# The topological effect on molecular orbitals

Two copies of a conjugated fragment, each with two linking atoms, can be joined by two bonds in two ways. The resulting isomers have the same atoms and the same number of bonds. We show that in Hückel theory their characteristic polynomials differ by a perfect square and that their orbital energies interlace in a fixed pattern. This is the topological effect on molecular orbitals (TEMO).

## Premises and conventions

**Premise 1: the Hückel model.** Each atom carries one π orbital, and these orbitals are orthonormal. The one-electron Hamiltonian is $\alpha\mathbf 1+\beta\mathbf H$, with a reference Coulomb integral $\alpha$, a reference resonance integral $\beta<0$ and a real symmetric matrix $\mathbf H$. The diagonal elements of $\mathbf H$ are the shifts of the Coulomb integrals, and the off-diagonal elements are the bond weights, both in units of $\beta$. With equal atoms and equal bonds, $\mathbf H$ is the adjacency matrix of the molecular graph.

An eigenvalue $x_k$ of $\mathbf H$, called a level, gives the orbital energy

$$
\varepsilon_k=\alpha+x_k\beta .
$$

Levels are counted with their multiplicity and numbered in descending order, $x_1\ge x_2\ge\dots$. Since $\beta<0$, the level $x_1$ belongs to the orbital of lowest energy. The characteristic polynomial of a system $G$ is

$$
P_G(x)=\det(x\mathbf 1-\mathbf H_G)=\prod_k\,[x-x_k(G)] . \tag{1}
$$

**Premise 2: two identical fragments.** The fragment $A$ has $n\ge2$ atoms and a real symmetric Hückel matrix $\mathbf A$, which is otherwise arbitrary. This matrix is the same for both copies and in both isomers. Two distinct atoms $r$ and $s$ of $A$ are the linking atoms, and primes mark the atoms of the second copy.

**Premise 3: two equal links.** Isomer $S$ has the bonds $r$–$r'$ and $s$–$s'$. Isomer $T$ has the bonds $r$–$s'$ and $s$–$r'$. All these bonds have the same weight $t>0$, and no other matrix element couples the copies. Links with the reference resonance integral have $t=1$.

We write $A-r$ for the fragment with atom $r$ deleted; its matrix is $\mathbf A$ without row and column $r$. The systems $A-s$ and $A-rs$, the latter with both atoms deleted, are defined in the same way. The determinant of an empty matrix is 1.

The derivation has two parts. We first express $P_S$ and $P_T$ through polynomials of the fragment and subtract them. We then combine the sign of the difference with a count of levels.

## Factorization by the exchange of the copies

Let $\mathbf e_r$ and $\mathbf e_s$ be the unit column vectors of the linking atoms in the $n$-dimensional space of one fragment. List the atoms of the first copy, followed by those of the second in the same order. By Premises 2 and 3, the matrix of isomer $X$, where $X$ is $S$ or $T$, is

$$
\mathbf H_X=\begin{pmatrix}\mathbf A&t\mathbf B_X\\ t\mathbf B_X&\mathbf A\end{pmatrix}, \tag{2}
$$

with

$$
\mathbf B_S=\mathbf e_r\mathbf e_r^{\mathsf T}+\mathbf e_s\mathbf e_s^{\mathsf T},\qquad
\mathbf B_T=\mathbf e_r\mathbf e_s^{\mathsf T}+\mathbf e_s\mathbf e_r^{\mathsf T}. \tag{3}
$$

The two off-diagonal blocks in (2) are equal because both matrices (3) are symmetric. Each isomer is therefore unchanged when every atom is exchanged with its primed partner. We pass to combinations of orbitals that are even and odd under this exchange by means of the orthogonal matrix

$$
\mathbf U=\frac1{\sqrt2}\begin{pmatrix}\mathbf 1&\mathbf 1\\ \mathbf 1&-\mathbf 1\end{pmatrix}=\mathbf U^{-1}.
$$

Multiplying out the blocks gives

$$
\mathbf U\mathbf H_X\mathbf U=\begin{pmatrix}\mathbf A+t\mathbf B_X&\mathbf 0\\ \mathbf 0&\mathbf A-t\mathbf B_X\end{pmatrix}.
$$

A similarity transformation preserves the characteristic polynomial, and the determinant of a block-diagonal matrix is the product of the determinants of its blocks. With $\mathbf M=x\mathbf 1-\mathbf A$ we obtain

$$
P_X=F_X^{+}F_X^{-},\qquad F_X^{\pm}=\det(\mathbf M\mp t\mathbf B_X). \tag{4}
$$

The zeros of $F_X^+$ are the levels of the even orbitals, and those of $F_X^-$ are the levels of the odd orbitals.

## Reduction to the linking atoms

For the moment let $x$ be a level neither of $A$ nor of $A-rs$, so that the inverses used below exist. Collect the two unit vectors in the $n\times2$ matrix $\mathbf W=(\mathbf e_r,\mathbf e_s)$. Then (3) reads $\mathbf B_X=\mathbf W\mathbf K_X\mathbf W^{\mathsf T}$, with

$$
\mathbf K_S=\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad
\mathbf K_T=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
$$

Define the symmetric $2\times2$ block of the fragment's Green's function $\mathbf M^{-1}$ on the linking atoms,

$$
\mathbf g=\mathbf W^{\mathsf T}\mathbf M^{-1}\mathbf W=\begin{pmatrix}g_{rr}&g_{rs}\\ g_{rs}&g_{ss}\end{pmatrix}.
$$

Sylvester's determinant identity states that $\det(\mathbf 1_n-\mathbf Y\mathbf Z)=\det(\mathbf 1_2-\mathbf Z\mathbf Y)$ for an $n\times2$ matrix $\mathbf Y$ and a $2\times n$ matrix $\mathbf Z$. We take the factor $\det\mathbf M=P_A$ out of $F_X^\pm$ and apply the identity with $\mathbf Y=\mathbf M^{-1}\mathbf W$ and $\mathbf Z=\pm t\mathbf K_X\mathbf W^{\mathsf T}$:

$$
F_X^{\pm}=P_A\det\!\left(\mathbf 1_n\mp t\mathbf M^{-1}\mathbf W\mathbf K_X\mathbf W^{\mathsf T}\right)
=P_A\det(\mathbf 1_2\mp t\mathbf K_X\mathbf g). \tag{5}
$$

Next we express $\mathbf g$ through polynomials. By Cramer's rule, an element of $\mathbf M^{-1}$ is a cofactor divided by $\det\mathbf M$. A diagonal cofactor is the characteristic polynomial of the fragment with that atom deleted. Hence

$$
g_{rr}=\frac{P_{A-r}}{P_A},\qquad g_{ss}=\frac{P_{A-s}}{P_A},\qquad g_{rs}=\frac{Q}{P_A}, \tag{6}
$$

where the polynomial $Q(x)$ is the cofactor of the element $(r,s)$ of $\mathbf M$.

To find $\det\mathbf g$, number the atoms so that $r$ and $s$ come last, and partition

$$
\mathbf M=\begin{pmatrix}\mathbf M_0&\mathbf C\\ \mathbf C^{\mathsf T}&\mathbf M_1\end{pmatrix},
$$

where $\mathbf M_1$ is $2\times2$ and $\det\mathbf M_0=P_{A-rs}$. Block elimination gives $\det\mathbf M=\det\mathbf M_0\det\boldsymbol\Sigma$, with the Schur complement $\boldsymbol\Sigma=\mathbf M_1-\mathbf C^{\mathsf T}\mathbf M_0^{-1}\mathbf C$. The same elimination shows that the last $2\times2$ block of $\mathbf M^{-1}$, which is $\mathbf g$, equals $\boldsymbol\Sigma^{-1}$. Therefore

$$
\det\mathbf g=g_{rr}g_{ss}-g_{rs}^2=\frac{P_{A-rs}}{P_A}. \tag{7}
$$

Inserting (6) and multiplying by $P_A^2$ yields Jacobi's identity,

$$
Q^2=P_{A-r}P_{A-s}-P_AP_{A-rs}. \tag{8}
$$

## The difference of the characteristic polynomials

For isomer $S$ we have $\mathbf K_S\mathbf g=\mathbf g$, and the small determinant in (5) is

$$
(1\mp tg_{rr})(1\mp tg_{ss})-t^2g_{rs}^2=1\mp t(g_{rr}+g_{ss})+t^2\det\mathbf g .
$$

For isomer $T$, the matrix $\mathbf K_T$ exchanges the rows of $\mathbf g$. Both diagonal elements of $\mathbf K_T\mathbf g$ are then $g_{rs}$, and the small determinant is

$$
(1\mp tg_{rs})^2-t^2g_{rr}g_{ss}=1\mp2tg_{rs}-t^2\det\mathbf g .
$$

Multiplication by $P_A$, with (6) and (7), gives the four factors:

$$
\begin{aligned}
F_S^{\pm}&=P_A+t^2P_{A-rs}\mp t\,(P_{A-r}+P_{A-s}),\\
F_T^{\pm}&=P_A-t^2P_{A-rs}\mp2tQ .
\end{aligned} \tag{9}
$$

Equations (8) and (9) equate polynomials and have been shown for all but finitely many $x$. They therefore hold for every $x$, and the restriction made above can be dropped.

By (4), each characteristic polynomial is a difference of two squares:

$$
\begin{aligned}
P_S&=(P_A+t^2P_{A-rs})^2-t^2(P_{A-r}+P_{A-s})^2,\\
P_T&=(P_A-t^2P_{A-rs})^2-4t^2Q^2 .
\end{aligned}
$$

On subtraction the terms $P_A^2$ and $t^4P_{A-rs}^2$ cancel, leaving

$$
P_T-P_S=t^2\left[(P_{A-r}+P_{A-s})^2-4\,(P_AP_{A-rs}+Q^2)\right].
$$

By (8), the last parenthesis equals $P_{A-r}P_{A-s}$, so the square bracket is itself a square. With the abbreviation

$$
\Delta(x)=P_{A-r}(x)-P_{A-s}(x),
$$

the first result is

$$
\boxed{P_T(x)-P_S(x)=t^2\,\Delta(x)^2 .} \tag{10}
$$

The polynomial $\Delta$ has real coefficients, so $P_T(x)\ge P_S(x)$ for every real $x$. For $t=1$ the difference is $[P_{A-r}-P_{A-s}]^2$.

## From the polynomials to the levels

An inequality between two polynomials with real zeros does not by itself make the zeros alternate in pairs. For example,

$$
x^6-(x^2-1)^3=3\left(x^2-\tfrac12\right)^2+\tfrac14>0,
$$

yet all six zeros of $x^6$ lie between the third and the fourth zero of $(x^2-1)^3$. We therefore need a second property of the two isomers, which limits how far their levels can move relative to each other.

For a real $x$ that is a level of neither isomer, let $N_X(x)$ be the number of levels of isomer $X$ greater than $x$.

### A condition on parity

In the product (1), each level greater than $x$ contributes a negative factor and each other level a positive one. The sign of $P_X(x)$ is thus $(-1)^{N_X(x)}$. If $N_S$ were even and $N_T$ odd, we would have $P_S>0>P_T$, contrary to (10). Hence:

$$
N_S(x)\ \text{even together with}\ N_T(x)\ \text{odd is impossible.} \tag{11}
$$

### A bound on the counts

Put $\mathbf d=\mathbf e_r-\mathbf e_s$. From (3), $\mathbf B_S-\mathbf B_T=\mathbf d\mathbf d^{\mathsf T}$, and from (2),

$$
\mathbf H_S-\mathbf H_T=t\left(\mathbf u_+\mathbf u_+^{\mathsf T}-\mathbf u_-\mathbf u_-^{\mathsf T}\right),\qquad
\mathbf u_\pm=\frac1{\sqrt2}\begin{pmatrix}\mathbf d\\ \pm\mathbf d\end{pmatrix}. \tag{12}
$$

Indeed, the diagonal blocks of the two dyads cancel in the difference, and their off-diagonal blocks add up to $\mathbf d\mathbf d^{\mathsf T}$. Reconnecting the links is thus a perturbation with one positive and one negative direction.

Let $V$ be the space spanned by the eigenvectors of $\mathbf H_S$ with levels greater than $x$. It has dimension $N_S$, and expansion in these eigenvectors shows that $\mathbf v^{\mathsf T}\mathbf H_S\mathbf v>x\,\mathbf v^{\mathsf T}\mathbf v$ for every nonzero $\mathbf v$ in $V$. The vectors of $V$ orthogonal to $\mathbf u_+$ satisfy one linear condition, so they form a subspace $V'$ of dimension at least $N_S-1$. For nonzero $\mathbf v$ in $V'$, equation (12) and $t>0$ give

$$
\mathbf v^{\mathsf T}\mathbf H_T\mathbf v=\mathbf v^{\mathsf T}\mathbf H_S\mathbf v+t\,(\mathbf u_-^{\mathsf T}\mathbf v)^2>x\,\mathbf v^{\mathsf T}\mathbf v .
$$

On the other hand, the eigenvectors of $\mathbf H_T$ with levels smaller than $x$ span a space of dimension $2n-N_T$, in which every nonzero vector obeys $\mathbf v^{\mathsf T}\mathbf H_T\mathbf v<x\,\mathbf v^{\mathsf T}\mathbf v$. This space and $V'$ have no nonzero vector in common, so their dimensions add up to at most $2n$:

$$
(N_S-1)+(2n-N_T)\le2n,\qquad\text{that is,}\qquad N_S\le N_T+1 .
$$

Equation (12) keeps its form when $S$ is exchanged with $T$ and $\mathbf u_+$ with $\mathbf u_-$. The same argument then gives $N_T\le N_S+1$. Together,

$$
|N_S(x)-N_T(x)|\le1 . \tag{13}
$$

### The interlacing theorem

We now compare the levels of equal index $k$.

*Odd $k$.* Suppose that $x_k(T)>x_k(S)$. Choose $x$ strictly between the two values and different from all levels. Then $N_T\ge k$ and $N_S\le k-1$. The bound (13) forces $N_T=k$ and $N_S=k-1$. This makes $N_S$ even and $N_T$ odd, which (11) excludes. Hence $x_k(S)\ge x_k(T)$.

*Even $k$.* Suppose that $x_k(S)>x_k(T)$, and again choose $x$ strictly between them and different from all levels. Now $N_S\ge k$ and $N_T\le k-1$, and (13) forces $N_S=k$ and $N_T=k-1$. Once more $N_S$ is even and $N_T$ odd. Hence $x_k(T)\ge x_k(S)$.

The two cases combine into

$$
(-1)^{k+1}\,[x_k(S)-x_k(T)]\ge0,\qquad k=1,\dots,2n . \tag{14}
$$

Together with the descending order within each isomer, this is the second result:

$$
\boxed{x_1(S)\ge x_1(T)\ge x_2(T)\ge x_2(S)\ge x_3(S)\ge x_3(T)\ge\dots\ge x_{2n}(T)\ge x_{2n}(S).} \tag{15}
$$

For each $j=1,\dots,n$, the levels $2j-1$ and $2j$ of $T$ lie in the closed interval bounded by the levels $2j-1$ and $2j$ of $S$. For the energies $\varepsilon_k$ all inequalities are reversed, because $\beta<0$.

The proof used Premises 1 to 3 and nothing further. It covers degenerate levels, and it covers fragments with heteroatoms, unequal bond weights or odd rings.

## Consequences

### Common levels

If $\xi$ is a level of both isomers, (10) gives $\Delta(\xi)=0$. Conversely, a level of one isomer that is a zero of $\Delta$ is also a level of the other. The inequalities (14) are therefore strict if no zero of $\Delta$ is a level. The isomers have the same spectrum if and only if $\Delta$ vanishes identically, that is, if $A-r$ and $A-s$ have the same spectrum.

### The frontier gap

Let each isomer hold $2n$ π electrons, which doubly occupy the orbitals $1,\dots,n$. The gap between the highest occupied and the lowest unoccupied orbital is

$$
\Gamma_X=|\beta|\,[x_n(X)-x_{n+1}(X)] .
$$

For odd $n$, (14) gives $x_n(S)\ge x_n(T)$ and $x_{n+1}(S)\le x_{n+1}(T)$. For even $n$ both inequalities are reversed. Thus

$$
\Gamma_S\ge\Gamma_T\quad(n\ \text{odd}),\qquad \Gamma_S\le\Gamma_T\quad(n\ \text{even}). \tag{16}
$$

The parity of the number of atoms in the fragment fixes the order of the two gaps.

### The π energy of alternant isomers

Keep this occupation and add a premise: $A$ is alternant, with $r$ and $s$ in the same class. Alternant means that the diagonal of the matrix vanishes and that the atoms fall into two classes with no bond inside a class. If the classes are interchanged in the second copy, each link joins atoms of different classes, so $S$ and $T$ are alternant too.

Reversing the sign of the orbitals of one class turns the matrix of an alternant system into its negative. For such a system with $m$ atoms, it follows that $P(-x)=(-1)^mP(x)$. The levels of each isomer thus come in pairs $\pm x_k$, with $x_k\ge0$ for $k\le n$. For real $y$ define

$$
D_X(y)=(-1)^nP_X(iy)=\prod_{k=1}^n\,[y^2+x_k(X)^2].
$$

The systems $A-r$ and $A-s$ are alternant with $n-1$ atoms. Hence $\Delta(iy)$ is $i^{\,n-1}$ times a real number, and $\Delta(iy)^2=(-1)^{n-1}|\Delta(iy)|^2$. The polynomial identity (10), taken at $x=iy$, becomes

$$
D_S(y)-D_T(y)=t^2|\Delta(iy)|^2 .
$$

To turn this into an energy we use

$$
\int_0^\infty\ln\frac{y^2+a^2}{y^2+b^2}\,dy=\pi(a-b),\qquad a,b\ge0 .
$$

Both sides vanish at $a=b$, and both have the derivative $\pi$ with respect to $a$ for $a>0$; a vanishing $a$ or $b$ follows by continuity. Set $a=x_k(S)$ and $b=x_k(T)$ and sum over the occupied orbitals. For the π energy, defined as $E_X=2n\alpha+2\beta\sum_{k=1}^n x_k(X)$, the result is

$$
E_T-E_S=\frac{2|\beta|}{\pi}\int_0^\infty\ln\!\left[1+\frac{t^2|\Delta(iy)|^2}{D_T(y)}\right]dy\ \ge0 . \tag{17}
$$

Under the added premise, the π energy of $S$ lies at or below that of $T$.

## Illustration: 1,2- and 1,4-divinylbenzene

We describe both molecules by a model with assumed parameters: all ten carbon atoms have the same Coulomb integral $\alpha$, and all ten carbon–carbon bonds have the same resonance integral $\beta$, so that the assumed link weight is $t$ = 1. The numbers below are results of this model.

Take for $A$ the chain of five atoms 1–2–3–4–5, with $r=3$ and $s=5$. Atoms 1 and 2 form a vinyl group, and atoms 3, 4 and 5 form half of the ring. The links of $S$ close the ring $3,4,5,5',4',3'$, in which the substituted atoms $3$ and $3'$ are neighbours: $S$ is 1,2-divinylbenzene. The links of $T$ close the ring $3,4,5,3',4',5'$, in which they are opposite: $T$ is 1,4-divinylbenzene.

Expanding the determinant of a chain of $m$ atoms along its last row gives the recursion $L_m=xL_{m-1}-L_{m-2}$ for its characteristic polynomial, with $L_0=1$ and $L_1=x$. Deleting atoms breaks the chain into shorter chains, whose polynomials multiply. Thus

$$
\begin{aligned}
P_A&=L_5=x^5-4x^3+3x,\\
P_{A-r}&=L_2^2=x^4-2x^2+1,\\
P_{A-s}&=L_4=x^4-3x^2+1,\\
P_{A-rs}&=L_2L_1=x^3-x .
\end{aligned}
$$

The cofactor of the element $(3,5)$ is $Q=x^2-1$, in agreement with (8), and $\Delta=x^2$. Equations (9) give

$$
\begin{aligned}
F_S^{\pm}&=(x^2-2)(x^3\mp2x^2-x\pm1),\\
F_T^{\pm}&=(x^2-1)(x^3-4x\mp2),
\end{aligned} \tag{18}
$$

and their products are

$$
\begin{aligned}
P_S&=x^{10}-10x^8+33x^6-45x^4+24x^2-4,\\
P_T&=x^{10}-10x^8+33x^6-44x^4+24x^2-4 .
\end{aligned}
$$

The difference is $P_T-P_S=x^4=\Delta^2$, as (10) requires.

The positive zeros of (18) are the five occupied levels of each isomer. The other five follow from $x_{11-k}=-x_k$.

| $k$ | $x_k(S)$, 1,2-isomer | $x_k(T)$, 1,4-isomer | $x_k(S)-x_k(T)$ |
|---|---|---|---|
| 1 | 2.2470 | 2.2143 | 0.0327 |
| 2 | 1.4142 | 1.6751 | -0.2609 |
| 3 | 1.4142 | 1.0000 | 0.4142 |
| 4 | 0.8019 | 1.0000 | -0.1981 |
| 5 | 0.5550 | 0.5392 | 0.0158 |

The last column alternates in sign, beginning with a positive entry, as (14) states. Replacing $k$ by $11-k$ changes both the parity of the index and the sign of the difference, so the alternation continues through the unoccupied levels. The polynomial $\Delta=x^2$ has no zero other than $x=0$, and $P_S(0)=-4$, so the isomers share no level. The equalities in (15) occur within one isomer, at $x_2(S)=x_3(S)=\sqrt2$, at $x_3(T)=x_4(T)=1$, and at the negatives of these levels.

The curve of $T$ stays above that of $S$, as (10) requires, and from right to left their zeros follow the order $S,T,T,S,S,T,T,S,S,T$ of (15), with each degenerate level counted twice where its curve touches the zero line. The curves are the two characteristic polynomials for $t$ = 1 in the range of the occupied levels. Both are divided by the positive factor $(1+x^2)^3$, which evens out the heights and leaves the zeros in place.

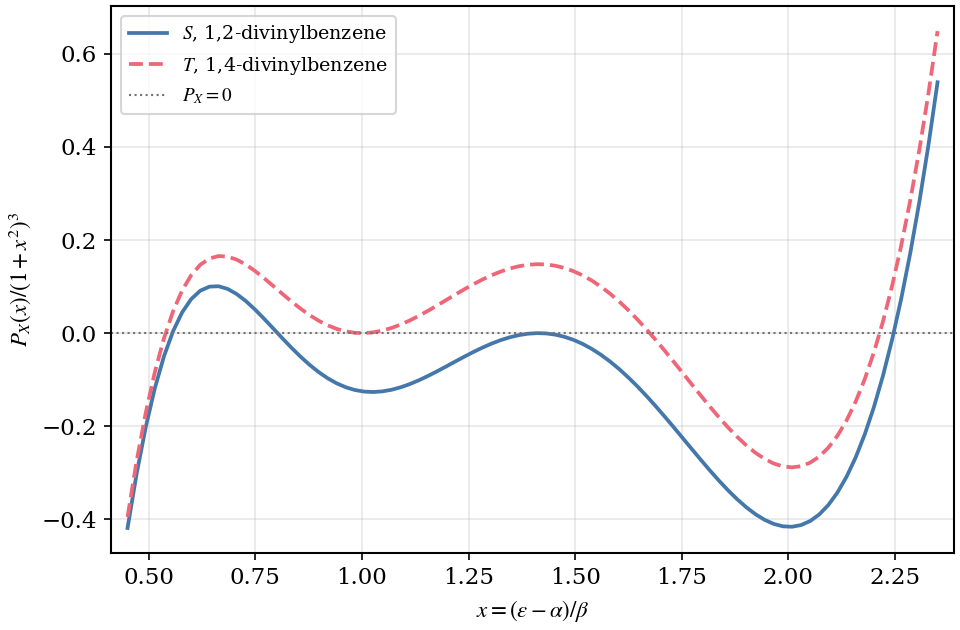

Since $n=5$ is odd, (16) assigns the larger gap to the 1,2-isomer. The ratio $\Gamma/|\beta|=2x_5$ is 1.110 for 1,2-divinylbenzene and 1.078 for 1,4-divinylbenzene.

The chain is alternant, with atoms 3 and 5 in the same class, so (17) applies. Here $|\Delta(iy)|^2=y^4$, and

$$
\frac{E_T-E_S}{|\beta|}=\frac2\pi\int_0^\infty\ln\!\left[1+\frac{y^4}{(y^2+1)^2\,[(y^3+4y)^2+4]}\right]dy .
$$

The right-hand side equals 0.0073. Direct summation of the levels gives $2\sum_{k=1}^5x_k$ = 12.8646 for $S$ and 12.8573 for $T$, with the same difference. In this model the π energy of 1,2-divinylbenzene lies 0.0073 $|\beta|$ below that of 1,4-divinylbenzene.